# Kinetic ceiling on the diffusive instability of a plated surface

## The claim and the model

I want the growth rate of a small ripple on a surface plated by an irreversible first-order reaction, with diffusion supplying the metal ion and no capillarity. The claim is

$$
s(k)=\frac{v\,q}{1+Dq/k_f},\qquad q=k\coth k\delta ,\qquad s(k)<\frac{v\,k_f}{D}\ \text{ for every } k>0 .
$$

Here $v$ is the mean growth velocity, $k=2\pi/\lambda$ the wavenumber, $D$ the ion's diffusion coefficient, $k_f$ the rate constant (a velocity) and $\delta$ the thickness of the diffusion layer. A positive $s$ means that the ripple grows as $e^{st}$.

My conventions are these. The deposit lies below the surface $z=h(x,t)$ and the solution above it; nothing depends on $y$. The axes are fixed in the deposit, with the origin set so that the mean surface is at $z=0$ at the instant considered. The unit normal $\mathbf n$ points into the solution, and $\partial_n$ is the derivative along it. Subscripts $x$, $z$ and $t$ on $c$, $h$ and $w$ denote derivatives.

The premises shared by both derivations are:

1. The ion concentration $c$ obeys $\nabla^2c=0$ at each instant. Storage, flow within the layer and migration are left out.
2. On the plane $z=\delta$ the concentration is the bulk value $c_b$. This plane keeps its distance $\delta$ from the mean surface as the deposit thickens.
3. At the surface the arriving flux equals the reaction rate, $D\,\partial_n c=k_f c$. The constant $k_f$ is the same at crest and trough, which requires a uniform potential difference across the interface and no dependence of the rate on curvature.
4. All deposited ions become deposit of volume $\Omega$ per ion, so the normal velocity is $V_n=\Omega D\,\partial_n c$.
5. The ripple $h=a\cos kx$ is small: $ka\ll1$ and $a\ll\delta$. I keep first order in $a$.

It helps to define the kinetic length

$$
\ell=\frac{D}{k_f},
$$

with which premise 3 reads $\ell\,\partial_n c=c$, and the claimed ceiling becomes $v/\ell$.

The flat surface fixes $v$. A linear profile $c=G(\ell+z)$ satisfies $\ell c_z=c$ at $z=0$, and the outer condition gives $G=c_b/(\ell+\delta)$. Hence

$$
v=\Omega DG=\frac{\Omega c_b D}{\ell+\delta}.
$$

The vertical velocity of a tilted surface is $h_t=V_n\sqrt{1+h_x^2}$. Since $\sqrt{1+h_x^2}\,\partial_n c=c_z-h_xc_x$, I have

$$
h_t=\Omega D\,(c_z-h_xc_x)\quad\text{at } z=h .
$$

## First derivation: solve for the disturbed concentration

I expand the field about the flat solution:

$$
c=G(\ell+z)+a\,\varphi(z)\cos kx+O(a^2).
$$

Laplace's equation gives $\varphi''=k^2\varphi$, and the fixed concentration at the outer plane gives $\varphi(\delta)=0$. Therefore

$$
\varphi(z)=A\,\frac{\sinh k(\delta-z)}{\sinh k\delta},\qquad \varphi(0)=A,\qquad \varphi'(0)=-k\coth(k\delta)\,A=-qA .
$$

The amplitude $A$ follows from the reaction condition, imposed at $z=a\cos kx$ and not at $z=0$. To first order the two sides are

$$
\ell\,\partial_n c=\ell G+a\,\ell\varphi'(0)\cos kx,
$$

$$
c=\ell G+a\,[\,G+\varphi(0)\,]\cos kx .
$$

In the first line the product $h_xc_x$ and the correction from $\sqrt{1+h_x^2}$ are both of order $a^2$, so they drop out. In the second line the term $G$ appears because a crest reaches up into richer solution. Equating the coefficients of $a\cos kx$ gives

$$
-\ell qA=G+A\quad\Longrightarrow\quad A=-\frac{G}{1+\ell q}.
$$

The velocity equation becomes $h_t=\Omega DG+a\,\Omega D\varphi'(0)\cos kx$. Its mean is $v$, and its cosine part is $\dot a\cos kx$, where

$$
\dot a=-\Omega D\,qA\,a=\frac{\Omega DG\,q}{1+\ell q}\,a=\frac{v\,q}{1+\ell q}\,a .
$$

This is the claimed $s$. Taking its reciprocal separates the two limitations:

$$
\frac1s=\frac{\ell}{v}+\frac{1}{vq}.
$$

The times for kinetics and for diffusion add. The second term is positive for every $k>0$, so $1/s>\ell/v$ and

$$
s<\frac v\ell=\frac{v\,k_f}{D}.
$$

The solution also shows where the ceiling comes from. The concentration on the surface differs from its flat value by

$$
a(G+A)\cos kx=aG\,\frac{\ell q}{1+\ell q}\cos kx .
$$

As $q\to\infty$ this tends to $aG\cos kx$: the crest meets the concentration that the undisturbed profile has at its height. The reaction turns that excess into an extra velocity $\Omega k_fG\,a\cos kx$, and $\Omega k_fG=v/\ell$. For finite $q$ the crest depletes its own surroundings and receives less than this.

## Second derivation: an integral identity for the surface velocity

Here I do not solve for the disturbed concentration. I choose a harmonic test function that vanishes on the outer plane,

$$
w(x,z)=\sinh k(\delta-z)\,\cos kx ,
$$

and apply Green's second identity to $c$ and $w$ over one wavelength of the solution, $h<z<\delta$. Both functions are harmonic there, so the boundary integral of $w\,\partial c-c\,\partial w$, with derivatives along the outward normal, is zero.

The boundary has three kinds of parts:

- The two vertical sides cancel by periodicity.
- On the outer plane $w=0$, $c=c_b$ and $w_z=-k\cos kx$. The remaining integral is $c_bk\int_0^\lambda\cos kx\,dx=0$.
- On the plated surface $S$ the outward normal is $-\mathbf n$, and this part must vanish by itself.

Thus

$$
\int_S\left(w\,\partial_nc-c\,\partial_nw\right)dS=0 .
$$

Now I insert $c=\ell\,\partial_nc$, which removes the concentration itself:

$$
\int_S\partial_nc\,\left(w-\ell\,\partial_nw\right)dS=0 .
$$

Multiplication by $\Omega D$ turns $\partial_nc$ into $V_n$. Since $dS=\sqrt{1+h_x^2}\,dx$ per unit length in $y$, $V_n\,dS=h_t\,dx$, and the identity becomes

$$
\int_0^\lambda h_t\,g\,dx=0,\qquad g=\left(w-\ell\,\partial_nw\right)_{z=h}.
$$

No expansion in $a$ has been made so far. The identity holds for any smooth periodic profile $h(x)<\delta$ under premises 1 to 4.

For $h=a\cos kx$ I abbreviate $S_k=\sinh k\delta$ and $C_k=\cosh k\delta$. Expansion of the test function on the surface gives

$$
w=S_k\cos kx-a\,kC_k\cos^2kx+O(a^2),
$$

$$
\partial_nw=-kC_k\cos kx+a\,k^2S_k\left(\cos^2kx-\sin^2kx\right)+O(a^2).
$$

The $\sin^2$ term is the slope contribution $-h_xw_x$. Let $\langle\cdot\rangle$ be the average over a wavelength. The bracket in the second line averages to zero, so

$$
\langle g\rangle=-\tfrac12\,a\,kC_k+O(a^2),
$$

$$
\langle g\cos kx\rangle=\tfrac12\left(S_k+\ell kC_k\right)+O(a).
$$

I write $h_t=v+r(x)$, where $v$ is the mean and $r$ is of order $a$ with zero mean. The cosine amplitude of the velocity is $\dot a=2\langle r\cos kx\rangle$. To first order in $a$, only the leading part $(S_k+\ell kC_k)\cos kx$ of $g$ multiplies $r$, and the identity reads

$$
-\tfrac12\,v\,a\,kC_k+\tfrac12\,\dot a\left(S_k+\ell kC_k\right)=0 .
$$

Repeating the calculation with $\sinh mk(\delta-z)\cos mkx$ for integers $m>1$, or with $\sinh mk(\delta-z)\sin mkx$ for $m\ge1$, makes the first-order part of $\langle g\rangle$ vanish by orthogonality. The corresponding harmonics of $r$ are then zero to first order, so the ripple keeps its shape.

The balance contains the ceiling before I solve it. Because $S_k>0$,

$$
\dot a\,\ell kC_k<\dot a\left(S_k+\ell kC_k\right)=v\,a\,kC_k
\quad\Longrightarrow\quad \frac{\dot a}{a}<\frac v\ell ,
$$

for $a>0$, where the balance itself shows $\dot a>0$. Solving it and dividing by $S_k$ gives

$$
\frac{\dot a}{a}=\frac{v\,kC_k}{S_k+\ell kC_k}=\frac{v\,q}{1+\ell q},
$$

in agreement with the first derivation.

## Shape of the spectrum

With $X=k\delta$, differentiation gives

$$
\frac{dq}{dk}=\frac{\tfrac12\sinh2X-X}{\sinh^2X}>0 ,
$$

because $\sinh2X>2X$ for $X>0$. Since $s$ increases with $q$, it increases with $k$. For $k\to0$, $q\to1/\delta$; for $k\to\infty$, $q\to\infty$. Every wavelength therefore satisfies

$$
\frac{v}{\ell+\delta}<s(k)<\frac v\ell .
$$

The upper value is the least upper bound, and no finite wavelength attains it. In the limit $k\to\infty$ the amplitude must shrink too, so that $ka\ll1$ remains true. The model selects no fastest-growing wavelength.

The ratio of the upper bound to the lower one is $1+\delta/\ell=1+k_f\delta/D$. Slow kinetics thus narrows the spectrum as well as capping it. If $k_f\to\infty$ at fixed $v$, the ceiling recedes to infinity and $s\to vq$.

At fixed bath composition, $v$ depends on $k_f$. Substitution gives

$$
\frac v\ell=\frac{\Omega c_b\,k_f^2}{D+k_f\delta}.
$$

Halving $k_f$ multiplies this ceiling by $(1+\beta)/(4+2\beta)$, with $\beta=k_f\delta/D$ taken before the change. The factor lies between $1/4$ and $1/2$.

For constant $v$, $\delta$ and $k_f$, a deposit of thickness $H=vt$ amplifies the ripple by

$$
\frac{a(t)}{a(0)}=\exp\!\left(\frac{qH}{1+\ell q}\right)<\exp\!\left(\frac H\ell\right).
$$

The bound per deposited thickness contains neither $v$ nor $\delta$.

## Numbers for a model nickel bath

I take a model of slow nickel deposition from a sulfamate bath. Its parameters are assumed: $D=$ 700 µm²/s, $k_f=$ 2 µm/s, $\delta=$ 100 µm and $\Omega c_b=$ 0.009. The last number is the volume of deposit obtainable from unit volume of bulk solution. The results below belong to this model.

The kinetic length is $\ell=$ 350 µm, and $k_f\delta/D=$ 0.286. The mean velocity is $v=$ 14 nm/s. The ceiling is

$v/\ell=$ 4.00 × 10⁻⁵ s⁻¹,

so no ripple can grow by a factor $e$ in less than 25000 s.

| $\lambda$ (µm) | $\ell q$ | $s$ (s⁻¹) | $s\ell/v$ |
|---:|---:|---:|---:|
| 10 | 220 | 3.98 × 10⁻⁵ | 0.995 |
| 100 | 22.0 | 3.83 × 10⁻⁵ | 0.957 |
| 1000 | 3.95 | 3.19 × 10⁻⁵ | 0.798 |

The column $\ell q$ is also the ratio of the transport-limited rate $vq$, taken at the same $v$, to the ceiling. The long-wave limit of $s\ell/v$ is $\ell/(\ell+\delta)=$ 0.778, so the whole spectrum of this bath lies between that fraction and 1.

How does the rate constant limit the growth of short ripples? The plot shows the growth rate per deposited thickness, $s/v$, against wavelength for $k_f=$ 2, 20 and 200 µm/s and for $k_f\to\infty$, with $D=$ 700 µm²/s and $\delta=$ 100 µm held fixed. Toward short wavelengths each curve with finite $k_f$ levels off at its own ceiling $1/\ell=k_f/D$, whereas the curve for diffusion alone keeps rising.

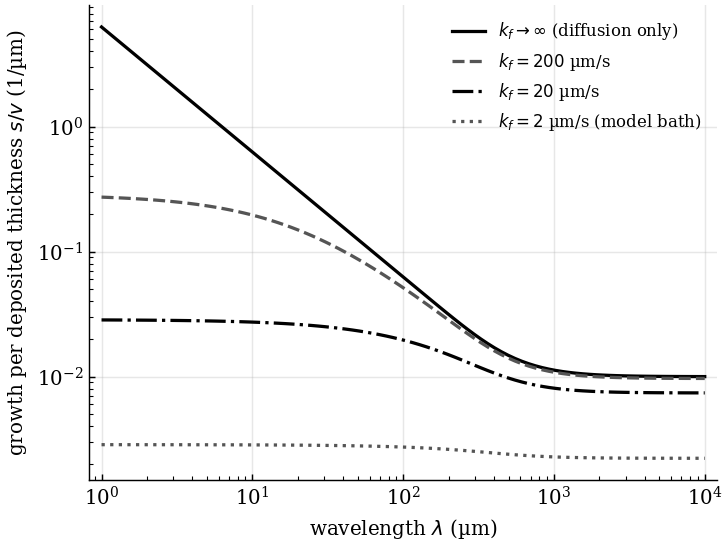

For a deposit of $H=$ 25 µm, the amplification of a ripple stays below 1.074. Halving $k_f$ in the same bath multiplies the ceiling rate by 0.281.

## What each route assumes

Both routes use premises 1 to 5, and both need the outer plane to remain flat while the surface ripples.

**The first route** also assumes that the disturbed concentration can be expanded in $a$ and continued smoothly to $z=0$, including the places where a crest has put deposit there. In return it yields the concentration field. It needs the kinetics only to first order about the flat state. If the rate is a smooth function $f(c)$ with $f'(c_s)>0$ at the flat surface concentration $c_s$, the reaction condition becomes

$$
D\varphi'(0)=f'(c_s)\,[\,G+\varphi(0)\,],
$$

and the same algebra gives $s=vq/[1+Dq/f'(c_s)]$. The ceiling is then $v f'(c_s)/D$.

**The second route** continues only the known function $w$ across $z=0$, never the concentration. It assumes that $c$ is smooth enough up to the actual surface for Green's identity, and that the velocity differs from its mean by a term of order $a$. It uses the proportionality $c=\ell\,\partial_nc$ before any expansion. In return it gives an identity for the surface velocity that holds at finite amplitude, and the small-ripple premise enters only when that identity is evaluated.